# Growth rate with a falling melt level

A silicon crystal of diameter 50 mm is pulled at 1 mm/min from a stationary crucible of inner diameter 100 mm. The crystal takes its mass from the melt, so the melt level falls and the growth interface follows it down.

**Question.** In which direction, and by how much, does the growth rate respond when we change the pull rate, the crystal diameter, the crucible diameter, the density of the solid, the crucible lift or the meniscus height?

## Model and conventions

Heights and velocities are measured in the laboratory frame and are positive upward. A dot denotes a time derivative. The seed moves at the pull rate $v_p$ and the crucible at the lift rate $v_c$. The growth rate $v_g$ is the length added to the crystal per unit time.

The results rest on four premises.

1. The crystal is rigid, with a flat, horizontal growth interface of radius $R$.
2. The crucible is a flat-bottomed cylinder of inner radius $R_c>R$, and the melt keeps its bottom covered.
3. Solid and liquid have uniform, constant densities $\rho_s\le\rho_l$. No mass is fed in or lost.
4. The heating is adjusted to give the radius and meniscus height specified in each case. Changes 1 to 6 compare states in which both are constant in time.

We treat a model of silicon with assumed densities $\rho_s$ = 2300 kg/m³ and $\rho_l$ = 2500 kg/m³ and an assumed latent heat $L$ = 1800 kJ/kg. All numerical results belong to this model.

The free surface is curved by capillarity, so the melt level needs a definition. For a liquid volume $V_l$, the mean depth is $D=V_l/(\pi R_c^2)$, initially 60 mm. With the crucible bottom at height $z_b$, the **melt level** is $H=z_b+D$. With the growth interface at height $z_i$, the **meniscus height** is $h=z_i-H$.

Suppose that the free surface and the interface keep their shapes and move together by a distance $\delta$ relative to the crucible. The liquid volume then changes by $\pi(R_c^2-R^2)\delta$ under the free surface and by $\pi R^2\delta$ under the crystal, in total by $\pi R_c^2\delta$. The mean depth therefore changes by $\delta$ too, and a meniscus of constant shape has constant $h$.

## The mass balance

The crystal length $\ell$ is the distance from the seed down to the interface at $z_i=H+h$. Its rate of change is

$$v_g=v_p-\dot H-\dot h. \tag{1}$$

The crystal gains mass at the rate $\rho_s\pi R^2v_g$, and the mass of the melt changes at the rate $\rho_l\pi R_c^2\dot D$, where $\dot D=\dot H-v_c$. The two rates add to zero, which gives

$$\dot H=v_c-kv_g,\qquad k=\frac{\rho_sR^2}{\rho_lR_c^2}. \tag{2}$$

The number $k$ is the melt depth used up per unit length of crystal. Premises 2 and 3 give $0<k<1$. Solving (1) and (2) together yields

$$v_g=\frac{v_p-v_c-\dot h}{1-k},\qquad \dot H=\frac{v_c-kv_p+k\dot h}{1-k}. \tag{3}$$

For a **stationary crucible** and constant meniscus height, this becomes

$$v_g=\frac{v_p}{1-\rho_sR^2/(\rho_lR_c^2)},\qquad \dot H=-\frac{kv_p}{1-k}. \tag{4}$$

For a **fixed melt level** and constant meniscus height, we set $\dot H=\dot h=0$ in (1) and (2) and find

$$v_c=v_p\,\frac{\rho_sR^2}{\rho_lR_c^2},\qquad v_g=v_p. \tag{5}$$

Equation (4) can be read as a feedback. Raising the seed by a distance $s$ requires a length $s$ of new crystal to keep the interface on the meniscus. Freezing that length lowers the level by $ks$, which requires a further length $ks$, which lowers the level by $k^2s$, and so on. The sum is

$$v_g=v_p\,(1+k+k^2+\dots)=\frac{v_p}{1-k}. \tag{6}$$

The mass balance also fixes the latent heat released at the interface per unit time,

$$P=L\rho_s\pi R^2v_g. \tag{7}$$

By energy conservation at the interface, the heat flow conducted into the crystal exceeds the heat flow arriving from the melt by $P$.

## Baseline and sensitivities

The baseline has $k=k_0$ = 0.230. The crystal grows at 1.30 mm/min, which is 29.9 % above the pull rate. The level falls at 0.299 mm/min, and $P$ = 176 W.

For a parameter $x$, define the sensitivity $S_x=\partial\ln v_g/\partial\ln x$. A fractional change $\varepsilon$ in $x$ then changes $v_g$ by the fraction $S_x\varepsilon$ to first order; we call this the linear estimate. Equation (4) gives $\partial\ln v_g/\partial\ln k=k/(1-k)$, and the powers in the definition of $k$ give

$$S_{v_p}=1,\qquad S_R=-S_{R_c}=\frac{2k}{1-k},\qquad S_{\rho_s}=-S_{\rho_l}=\frac{k}{1-k}. \tag{8}$$

At the baseline, $S_R$ = 0.597 and $S_{\rho_s}$ = 0.299.

The series (6) tells us on which side of the linear estimate the full result lies. Its terms are proportional to $R^{2n}$, to $R_c^{-2n}$ and to $\rho_s^{\,n}$, with $n=0,1,2,\dots$, and each of these is a convex function of its positive variable. The growth rate is thus convex in each of the three parameters and lies above its tangent. For these parameters, **the linear estimate understates a rise and overstates a fall**.

## Change 1: pull faster

The pull rate is raised by 10 %.

**Reasoning.** The feedback factor $1/(1-k)$ contains no velocity. The growth rate, the rate of level fall and the latent heat release should all rise by the same percentage as the pull rate.

**Calculation.** Equation (4) gives $v_g$ = 1.43 mm/min and a level falling at 0.329 mm/min. By (7), $P$ rises to 194 W, so holding the diameter requires an extra 17.6 W of net conduction away from the interface. The depth used per unit length is still $k_0$: a crystal length of 100 mm lowers the level by 23 mm at either pull rate.

## Change 2: grow a wider crystal

The crystal diameter is raised by 10 %, to 55 mm.

**Reasoning.** Each millimetre of crystal now takes more melt. The level falls faster, and the growth rate rises at an unchanged pull rate. By (8), $S_R<1$ whenever $k<1/3$, as holds here, so to first order the growth rate responds less strongly than the diameter. The linear estimate is +6.0 %, and convexity puts the full result above it.

**Calculation.** The new value $k$ = 0.278 gives $v_g$ = 1.39 mm/min, a rise of 6.7 %.

The latent heat release responds more strongly, because the interface area grows as well. From (7) and (8),

$$\frac{\partial\ln P}{\partial\ln R}=2+\frac{2k}{1-k}=\frac{2}{1-k},$$

which is 2.60 at the baseline. The full calculation gives $P$ = 227 W, a rise of 29.1 %.

## Change 3: use a wider crucible

The crucible diameter is raised by 10 %, to 110 mm.

**Reasoning.** The same mass is drawn from a larger area, so the level falls more slowly and the growth rate drops toward the pull rate. The linear estimate is -6.0 %, equal and opposite to that of change 2. Convexity now makes the fall smaller than estimated, and hence smaller than the rise in change 2.

**Calculation.** With $k$ = 0.190, the growth rate is 1.23 mm/min, a fall of 4.9 %.

The radii enter (4) through their ratio, so changes 2 and 3 made together leave the growth rate at its baseline value. A deeper charge in the original crucible also leaves it unchanged, because $D$ does not appear in (4).

## Change 4: remove the density difference

The density of the solid is raised to that of the liquid, an increase of 8.7 %.

**Reasoning.** A denser crystal takes more melt per unit length, so the growth rate rises. Density enters $k$ to the first power and radius to the second, so the sensitivity is half that of change 2. The linear estimate is +2.60 %, and the full result should lie above it.

**Calculation.** Now $k=R^2/R_c^2=1/4$, and $v_g=4v_p/3$ = 1.33 mm/min, a rise of 2.67 %.

A volume argument confirms this value. With equal densities, freezing changes no volume, so the volume $\pi R^2v_p$ lifted out per unit time must be supplied by the sinking of the free annulus of area $\pi(R_c^2-R^2)$. The level falls at $v_pR^2/(R_c^2-R^2)=v_p/3$, and (1) again gives $v_g=4v_p/3$.

## Change 5: lift the crucible to hold the level

The lift is switched on at the rate that keeps $H$ fixed, with the pull rate unchanged.

**Reasoning.** The interface now stands still in the laboratory, so the crystal grows as fast as it is pulled. The factor $1/(1-k_0)$ is lost, and the growth rate should fall by the fraction $k_0$. The slower crystal consumes less melt, so the lift needed is smaller than the baseline rate of level fall.

**Calculation.** Equation (5) gives $v_c$ = 0.230 mm/min and $v_g$ = 1 mm/min, a fall of 23.0 %. The latent heat release drops to 135 W.

Lifting at the baseline rate of fall, 0.299 mm/min, would overcompensate. Inserting $v_c=k_0v_p/(1-k_0)$ in (3) gives $\dot H=k_0^2v_p/(1-k_0)^2$, a level rising at 0.0892 mm/min.

To hold the level and also keep the baseline growth rate, (5) requires a pull rate of 1.30 mm/min and a lift of 0.299 mm/min. Their difference equals the original pull rate. Seed and crucible then have the same relative motion as in the baseline, and this relative motion is what enters $v_g$ in (3).

## Change 6: grow a wider crystal at a preset lift

Start from change 5 and leave the lift at $v_c=k_0v_p$. The crystal diameter is raised by 10 %, so that $k>k_0$.

**Reasoning.** The lift replaces the melt consumed by the narrower crystal and falls short for the wider one. The level sinks, and the growth rate rises above the pull rate. The numerator $v_p-v_c$ in (3) is fixed, so the fractional rise should equal that of change 2: a preset lift does not reduce the sensitivity to diameter.

**Calculation.** Equation (3) gives

$$v_g=v_p\,\frac{1-k_0}{1-k},\qquad \dot H=v_p\,\frac{k_0-k}{1-k},\qquad \frac{dH}{d\ell}=\frac{\dot H}{v_g}=\frac{k_0-k}{1-k_0}.$$

The growth rate is 1.07 mm/min, which is 6.7 % above that of change 5. Over 100 mm of growth the level sinks by 6.27 mm. The mean depth decreases by 27.8 mm over this length, which leaves 32.2 mm of the initial depth.

By (5), the lift that holds the level scales as $R^2$. Raising it by 21 %, to 0.278 mm/min, stops the drift and restores $v_g=v_p$.

The growth rate bends upward as the crystal widens, so with a stationary crucible it lies above the linear estimate on both sides of the baseline diameter of 50 mm. The plot shows $v_g$ against $2R$ at constant meniscus height, with $v_p$ = 1 mm/min and a crucible diameter of 100 mm. The preset lift $v_c=k_0v_p$ scales the whole curve by the factor $1-k_0$ = 0.770, so it meets the fixed-level value $v_g=v_p$ only at the baseline diameter.

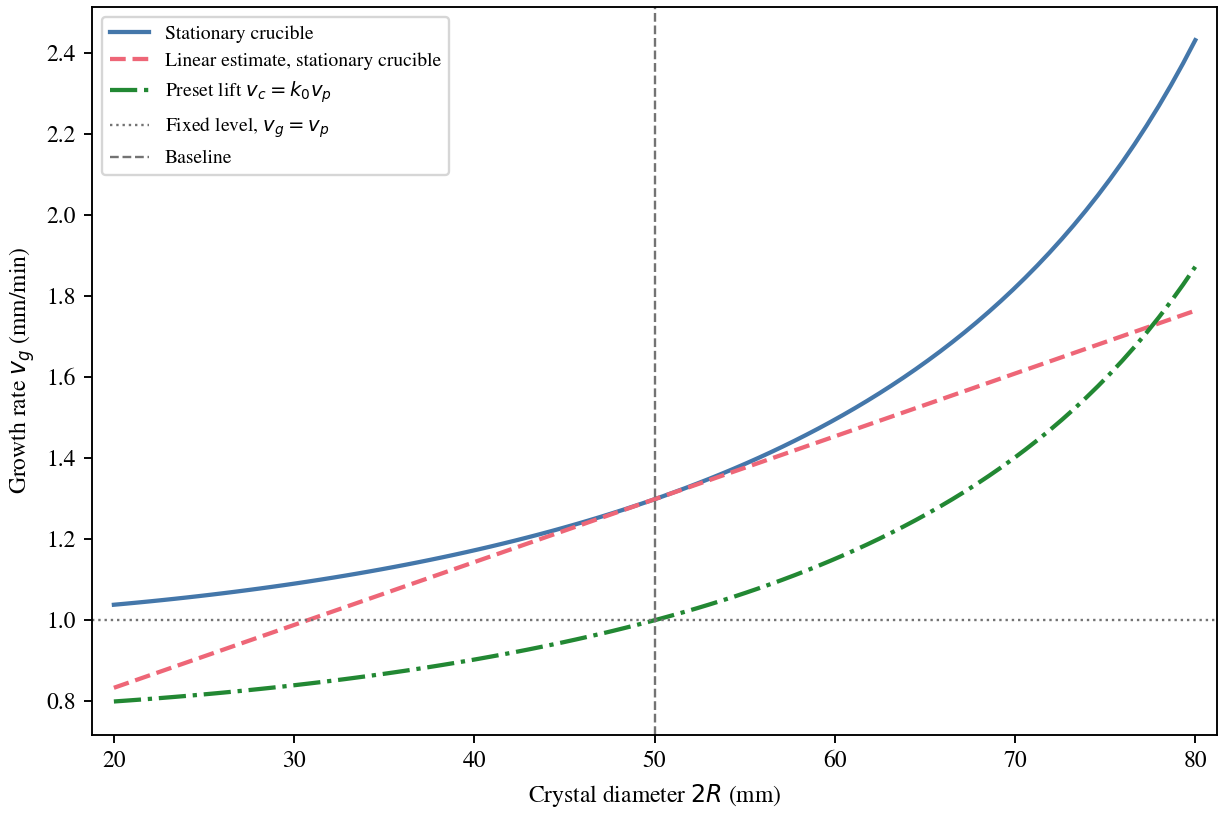

## Change 7: let the meniscus height rise

The crucible is stationary, and the meniscus height increases at $\dot h$ = 0.05 mm/min. We consider the instant at which the radius has its baseline value. Equations (1) to (3) hold with the instantaneous radius, because the flat interface adds a disc of that radius.

**Reasoning.** Part of the pull now goes into raising the interface instead of lengthening the crystal, so the growth rate falls. Less melt is consumed and the level falls more slowly, which reduces the growth rate further. The loss should therefore exceed $\dot h$ by the feedback factor $1/(1-k_0)$, making the fractional loss $\dot h/v_p$.

**Calculation.** Equation (3) gives $v_g$ = 1.23 mm/min. The loss is 0.0649 mm/min, or 5.0 %.

## The responses side by side

Percentages refer to the baseline, except for change 6, which refers to change 5. The growth rate in (3) is linear in $v_p$, $v_c$ and $\dot h$, so the linear estimate and the full result coincide for changes 1, 5 and 7.

| Case | Linear estimate (%) | Full change in $v_g$ (%) | $v_g$ (mm/min) | $\dot H$ (mm/min) |
|---|---|---|---|---|
| Baseline | – | – | 1.30 | −0.299 |
| 1. Faster pull | +10.0 | +10.0 | 1.43 | −0.329 |
| 2. Wider crystal | +6.0 | +6.7 | 1.39 | −0.386 |
| 3. Wider crucible | -6.0 | -4.9 | 1.23 | −0.235 |
| 4. Equal densities | +2.6 | +2.7 | 1.33 | −0.333 |
| 5. Level held by lift | -23.0 | -23.0 | 1 | 0 |
| 6. Wider crystal, preset lift | +6.0 | +6.7 | 1.07 | −0.0669 |
| 7. Rising meniscus | -5.0 | -5.0 | 1.23 | −0.284 |